\section*{When to fire an SRAM sense amplifier}

A cell draws a constant read current $I_r$ from one bitline of capacitance $C_{BL}$, while the other bitline holds their common precharge level. The differential swing $\Delta V$ therefore grows from zero with slope $s=I_r/C_{BL}$. Firing disconnects an offset-compensated latch from the bitlines. Its net input $\Delta V-V_{os}$ is then taken to grow exponentially, with fixed time constant $\tau$, to the output level $V_f$. The residual offset $V_{os}$ opposes the signal, and compensation is finished before the read starts. For $0<\Delta V-V_{os}<V_f$, waiting plus regeneration takes
\begin{equation}
t=\frac{\Delta V}{s}+\tau\ln\frac{V_f}{\Delta V-V_{os}}.
\end{equation}

\emph{Predict: does firing later lengthen or shorten the read?}

Extra swing costs waiting time but saves regeneration time:
\begin{equation}
\frac{dt}{d\Delta V}=\frac1s-\frac{\tau}{\Delta V-V_{os}}.
\end{equation}
This derivative rises through zero when the net input reaches $s\tau$: delay helps before that point and hurts after it. For $s\tau<V_f$, the optimum swing and least time are
\begin{equation}\label{eq:optimum}
\Delta V^*=V_{os}+s\tau,\qquad
t_{\min}=\frac{V_{os}}{s}+\tau(1+L),\qquad
L=\ln\frac{V_f}{s\tau}.
\end{equation}

Take $V_{os}=5$ mV and the assumed model parameters $I_r=20\,\mu$A, $C_{BL}=50$ fF, $\tau=20$ ps and $V_f=400$ mV. Then $s=0.40$ mV/ps, $\Delta V^*=13.0$ mV and $t_{\min}=110.7$ ps.

\subsection*{Question}

Change one parameter at a time from these values and retune the firing instant. Predict the sign and size of the change $\delta t_{\min}$, then calculate it from Eq.~\eqref{eq:optimum}.

\paragraph{1. The offset doubles.}
\emph{Predict: which stage takes longer?}

The best net input $s\tau$ is unchanged, and so is the regeneration time. The bitline must supply another $V_{os}$, which lengthens the wait. The optimum rises to 18.0 mV, and
\begin{equation}
\delta t_{\min}=\frac{V_{os}}{s}=+12.5\ \mathrm{ps}.
\end{equation}

\paragraph{2. The bitline capacitance doubles.}
\emph{Predict: should the latch wait for more swing or less?}

Each millivolt now costs twice the time, so the optimum swing should fall and the read should slow. Keeping the old swing would add $\Delta V^*/s=32.5$ ps; retuning must add less. With $s\to s/2$, the optimum falls to 9.0 mV and $L$ gains $\ln2$:
\begin{equation}
\delta t_{\min}=\frac{V_{os}}{s}+\tau\ln2=+26.4\ \mathrm{ps}.
\end{equation}

\paragraph{3. The regeneration constant halves.}
\emph{Predict: is the saving more or less than half the regeneration time?}

Keeping the old swing would save that half, $\tau L/2=39.1$ ps. Extra swing is now worth less, so firing earlier saves more. With $\tau\to\tau/2$, the optimum falls to 9.0 mV and $L$ again gains $\ln2$:
\begin{equation}
\delta t_{\min}=-\frac{\tau}{2}(L+1-\ln2)=-42.2\ \mathrm{ps}.
\end{equation}

\paragraph{4. The output level halves.}
\emph{Predict: does the optimum move?}

The derivative does not contain $V_f$, and $s\tau<V_f/2$ holds here, so the optimum stays at 13.0 mV. The latch skips its last doubling:
\begin{equation}
\delta t_{\min}=-\tau\ln2=-13.9\ \mathrm{ps}.
\end{equation}

\paragraph{5. The offset is cancelled completely.}
\emph{Predict: does this beat halving $\tau$?}

Since $t_{\min}$ is linear in $V_{os}$, this reverses the first change. The optimum falls to $s\tau=8.0$ mV, and
\begin{equation}
\delta t_{\min}=-\frac{V_{os}}{s}=-12.5\ \mathrm{ps}.
\end{equation}
In this model, removing the remaining offset shortens the read by 11\%, less than the 38\% gained by halving $\tau$.

The read time $t$ is plotted against the swing at firing for the starting values, for doubled $C_{BL}$ and for halved $\tau$, with $V_{os}=5$ mV, $I_r=20\,\mu$A and $V_f=400$ mV held fixed. Both changes halve $s\tau$, so both move the minimum from 13.0 mV to 9.0 mV. Yet the larger capacitance raises that minimum by 26.4 ps, while the faster latch lowers it by 42.2 ps.

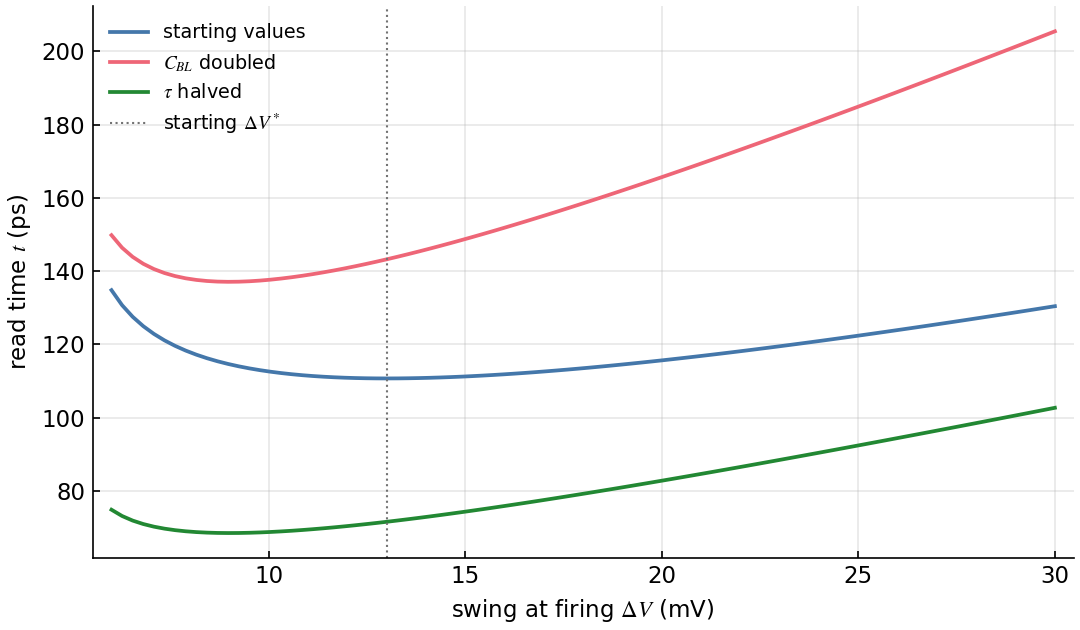

